\section*{Defect-dipole alignment and the growth of internal bias}

An acceptor ion in a perovskite ferroelectric, together with an oxygen vacancy on one of the six neighbouring oxygen sites, forms an electric dipole. When the vacancy hops between these sites, the dipole turns towards the spontaneous polarisation. The aligned dipoles then act on the polarisation as an internal bias field. This guide derives the equilibrium alignment, its growth in time and the resulting shift of the hysteresis loop. At each ``Predict'', stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

A dipole moment points from negative to positive charge, here from the acceptor to the vacancy. The premises are these.

\begin{enumerate}
\item There are $n$ acceptors per unit volume, each with one vacancy that stays on the six corners of the surrounding octahedron. The dipoles do not interact with one another.
\item The host polarisation is uniform and lies along the $z$ axis. During ageing it is held at $P=+P_s$, with no applied field.
\item A vacancy on the $+z$ or $-z$ corner gives a dipole component $+p$ or $-p$ along $z$. On the four equatorial corners this component is zero.
\item A dipole with component $p_z$ has the energy $-\gamma p_z P$ in the host, where
\begin{equation}
\gamma=\frac{\kappa}{\varepsilon_0\varepsilon}.
\label{gamma}
\end{equation}
Here $\varepsilon$ is the relative permittivity of the background, meaning the response not contained in $P$, and $\kappa>0$ is a dimensionless coupling.
\item The vacancy hops along the edges of the octahedron. Without an energy difference, the rate to each neighbouring corner is $\Gamma$.
\item At $t=0$ the six corners are equally occupied.
\end{enumerate}

\textbf{Predict.} What are the six site energies during ageing?

Inserting $p_z=+p,\,0,\,-p$ and $P=P_s$ gives
\begin{equation}
E_{+}=-W,\qquad E_{\rm eq}=0\ \text{(four sites)},\qquad E_{-}=+W,
\qquad W=\gamma pP_s .
\label{W}
\end{equation}
The favoured dipole is parallel to the polarisation. Define $x=W/k_BT$, which is positive.

\subsection*{2. Equilibrium alignment}

Let $N_+$ and $N_-$ be the probabilities of finding the vacancy on the $+z$ and $-z$ corners. The alignment is $m=N_+-N_-$, and the defect polarisation is $P_D=npm$, since equatorial sites contribute nothing.

\textbf{Predict.} Do the four equatorial sites drop out of the equilibrium value of $m$?

They do not. They carry no dipole component along $z$, but they take up probability and so enter the partition function. The Boltzmann weights are $e^{x}$, $e^{-x}$ and four times $1$, so that
\begin{equation}
m_{\rm eq}=\frac{e^{x}-e^{-x}}{e^{x}+e^{-x}+4}
=\frac{\sinh x}{\cosh x+2},
\qquad
P_D^{\rm eq}=np\,\frac{\sinh x}{\cosh x+2}.
\label{eq}
\end{equation}

For small $x$, expand numerator and denominator:
\begin{equation}
m_{\rm eq}=\frac{x}{3}\;
\frac{1+x^2/6+x^4/120+\dots}{1+x^2/6+x^4/72+\dots}
=\frac{x}{3}-\frac{x^5}{540}+\dots
\label{series}
\end{equation}
The terms in $x^2$ are equal above and below, so the cubic term of $m_{\rm eq}$ vanishes. The first correction to $x/3$ is of fifth order.

The expansion for small $x$ replaces the full alignment of equation \eqref{eq} by the straight line $x/3$, and both are plotted here against $x$, the only parameter. The curves nearly coincide up to $x=1$, and at $x=2$ the line is still only 5.9 per cent too high. Beyond that the full alignment bends over towards 1, while the line keeps rising.

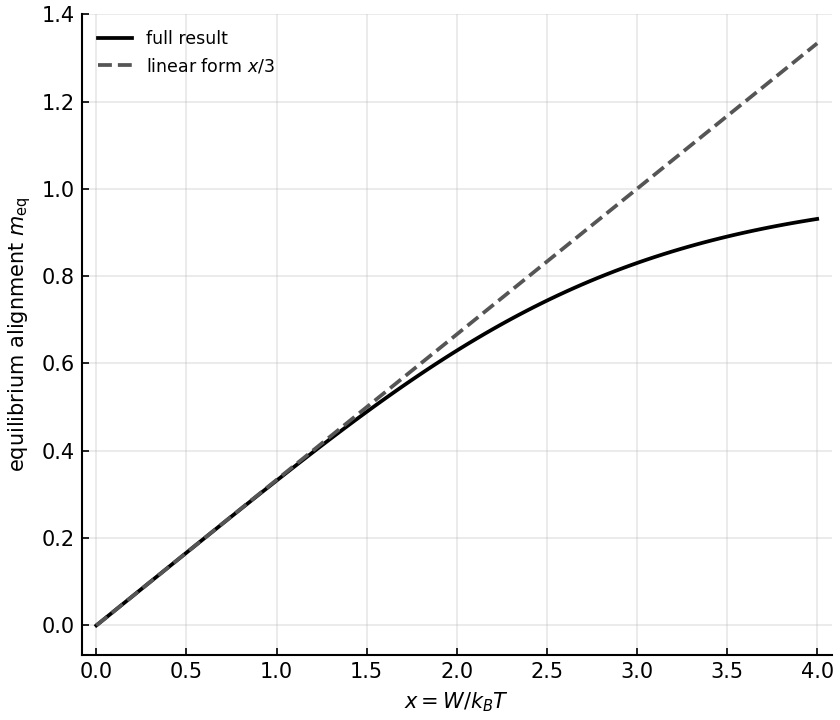

\subsection*{3. Hopping rates}

The rates must lead to the equilibrium just found. Take the barrier between two corners to be raised or lowered by half of their energy difference:
\begin{equation}
k_{i\to j}=\Gamma\exp\!\left(\frac{E_i-E_j}{2k_BT}\right).
\label{rate}
\end{equation}
Multiplying by the Boltzmann weight of the starting site gives
\begin{equation}
k_{i\to j}\,e^{-E_i/k_BT}=\Gamma\exp\!\left(-\frac{E_i+E_j}{2k_BT}\right),
\end{equation}
which is symmetric in $i$ and $j$. Forward and backward flows therefore cancel in equilibrium, which is detailed balance.

Each corner of an octahedron has four neighbours, and the opposite corner is not among them. A vacancy on $+z$ can therefore hop to the four equatorial corners but not directly to $-z$. Let $q=1-N_+-N_-$ be the total probability of the equatorial sites. Each equatorial corner has one edge to $+z$ and one to $-z$, so
\begin{align}
\dot N_+&=\Gamma\left(e^{x/2}q-4e^{-x/2}N_+\right),\label{np}\\
\dot N_-&=\Gamma\left(e^{-x/2}q-4e^{x/2}N_-\right).\label{nm}
\end{align}
Hops among the equatorial corners leave $q$ unchanged and do not appear.

\textbf{Predict.} Set $x=0$ and subtract the two equations. At what rate does an alignment decay: $\Gamma$, $2\Gamma$ or $4\Gamma$?

The equatorial sites feed both poles equally, so their contribution cancels in the difference. What remains is $\dot m=-4\Gamma m$. The factor 4 is the number of exits from a polar site.

\subsection*{4. Growth of the alignment}

Now keep $x$. With $s=N_++N_-$ we have $N_\pm=(s\pm m)/2$ and $q=1-s$. The difference and the sum of equations \eqref{np} and \eqref{nm} are
\begin{align}
\dot m&=\Gamma\left[2(1+s)\sinh\frac{x}{2}-4m\cosh\frac{x}{2}\right],\label{mdot}\\
\dot s&=\Gamma\left[2(1-3s)\cosh\frac{x}{2}+4m\sinh\frac{x}{2}\right].\label{sdot}
\end{align}
No approximation has been made in this step.

\textbf{Predict.} To first order in $x$, may $s$ be replaced by its starting value $1/3$?

To decide, first bound $m$. It starts at zero, where equation \eqref{mdot} gives $\dot m>0$. If $m$ reached $\tanh(x/2)$, the right-hand side would be $2\Gamma(s-1)\sinh(x/2)$, which is not positive because $s\le1$. Hence
\begin{equation}
0\le m\le\tanh\frac{x}{2}
\end{equation}
throughout the ageing. Next write $s=1/3+u$, with $u(0)=0$. Equation \eqref{sdot} becomes
\begin{equation}
\dot u=-6\Gamma u\cosh\frac{x}{2}+4\Gamma m\sinh\frac{x}{2}.
\end{equation}
The source is not negative, and the bound on $m$ limits its size. Therefore
\begin{equation}
0\le u\le\frac23\tanh^2\frac{x}{2}.
\end{equation}
The change of $s$ is of second order in $x$. In equation \eqref{mdot} it is multiplied by $\sinh(x/2)$ and so enters at third order. Replacing $\cosh(x/2)$ by 1 also changes the equation at third order, since $m$ itself is of first order. The replacement is justified, and
\begin{equation}
\dot m=4\Gamma\left(\frac{x}{3}-m\right)+O(x^3).
\label{lin}
\end{equation}

With $m(0)=0$, the solution to first order in $x$ is
\begin{equation}
m(t)=\frac{x}{3}\left(1-e^{-4\Gamma t}\right).
\label{mt}
\end{equation}
Its long-time value $x/3$ agrees with the leading term of equation \eqref{series}, which was obtained without any kinetics.

\subsection*{5. From alignment to internal bias}

After ageing for a time $t$, a hysteresis loop is recorded so quickly that the vacancies do not hop during it. The defect polarisation $P_D=npm(t)$ is then frozen while $P$ varies. Let $f_0(P)$ be the free-energy density of the host without defects. It is an even function of $P$ with two wells. In an applied field $E$ along $z$,
\begin{equation}
f(P)=f_0(P)-\gamma P_DP-EP .
\label{free}
\end{equation}
The direct energy $-EP_D$ of the frozen dipoles does not depend on $P$ and has been dropped.

\textbf{Predict.} Which quantity now plays the part of the applied field?

Setting $df/dP=0$ gives
\begin{equation}
f_0'(P)=E+E_i,\qquad
E_i=\gamma P_D=\frac{\kappa P_D}{\varepsilon_0\varepsilon}.
\label{Ei}
\end{equation}
The host responds to $E+E_i$. The internal bias $E_i$ points along the polarisation present during ageing.

To find the shift of the loop, suppose that $P$ stays uniform and jumps when its well disappears. Since $f_0$ is even, $f_0'$ is odd, and without defects the jumps occur at $+E_c$ and $-E_c$. With defects, the same values must be reached by $E+E_i$, so the applied fields at the jumps are
\begin{equation}
E_{\uparrow}=E_c-E_i,\qquad E_{\downarrow}=-E_c-E_i,\qquad
E_i=-\frac{E_{\uparrow}+E_{\downarrow}}{2}.
\label{loop}
\end{equation}
The centre of the loop lies at $-E_i$, and the distance between the jumps remains $2E_c$.

Combining equations \eqref{mt} and \eqref{Ei} gives the growth law
\begin{equation}
E_i(t)=E_i^{\rm sat}\left(1-e^{-4\Gamma t}\right),\qquad
E_i^{\rm sat}=\frac{\kappa}{\varepsilon_0\varepsilon}\,\frac{npx}{3}.
\label{growth}
\end{equation}

\textbf{Predict.} At fixed $n$, $T$ and $P_s$, how does the saturated bias change when $W$ is doubled?

From equation \eqref{W}, $\gamma p=W/P_s$. Inserting this and $x=W/k_BT$ gives
\begin{equation}
E_i^{\rm sat}=\frac{nW^2}{3k_BTP_s}.
\label{square}
\end{equation}
The bias becomes four times as large. One factor $W$ comes from the alignment of the dipoles, the other from their action back on the host. Equation \eqref{square} also shows that, once $W$ is given, the choice of $\varepsilon$ does not affect the bias, because $\kappa$ changes in proportion.

\subsection*{6. Numerical illustration: a Ni-doped BaTiO$_3$ ceramic}

Consider one domain in a Ni-doped BaTiO$_3$ ceramic layer of a model memory capacitor, with its polar axis along the applied field. The temperature is 300 K. The compiled lattice constants are $a=$ 3.994 \AA{} and $c=$ 4.034 \AA{} (listed by Wikipedia, 300 K). The background permittivity is taken as the compiled high-frequency value $\varepsilon=$ 5.75 (listed by Jiangang He 2017).

The remaining inputs are assumed parameters of the model:
\begin{itemize}
\item Ni occupies 0.5 per cent of the Ti sites, and each Ni ion binds one vacancy;
\item the effective charges are $-2e$ on Ni and $+2e$ on the vacancy;
\item the site energy is $W=$ 10 meV;
\item the polarisation is $P_s=$ 0.25 C/m$^2$;
\item the hopping rate is $\Gamma=$ 0.0001 s$^{-1}$;
\item the layer thickness is $L=$ 200 nm.
\end{itemize}

\textbf{Density and dipole.} With one Ti site per cell of volume $a^2c$, the defect density is $n=$ 0.0777 nm$^{-3}$. Place Ni at the cell centre and the polar vacancy sites at a distance $c/2$ from it. Then $p=2e\,(c/2)=ec$, which is 19.4 debye.

\textbf{Alignment.} The energy ratio is $x=$ 0.387. Equation \eqref{eq} gives $m_{\rm eq}=$ 0.1289, and the linear form $x/3$ gives 0.1289. They agree within one part in a thousand. The saturated defect polarisation is $P_D=npx/3=$ 0.648 mC/m$^2$.

\textbf{Coupling.} Equations \eqref{gamma} and \eqref{W} give $\kappa=\varepsilon_0\varepsilon W/(pP_s)$, so that $10^3\kappa=$ 5.05.

\textbf{Saturated bias.} Equation \eqref{growth} yields $E_i^{\rm sat}=$ 0.642 kV/cm.

\textbf{Predict.} After ageing for 3000 s, has the bias passed half of its final value?

The time constant is $1/(4\Gamma)=$ 2.50 ks, and half of the final value is reached after $\ln 2/(4\Gamma)=$ 1.73 ks. The answer is yes. At 3000 s the bias is
\begin{equation}
E_i=E_i^{\rm sat}\left(1-e^{-4\Gamma t}\right)=0.449\ \text{kV/cm}.
\end{equation}
Solving the rate equations for all six sites at this $x$ and $t$, without the small-$x$ step, gives 0.449 kV/cm, which agrees within one per cent.

For a uniform field in the layer, the centre of the voltage loop is displaced by $E_iL=$ 8.97 mV, towards the voltage opposite in sign to the one that favours the aged polarisation.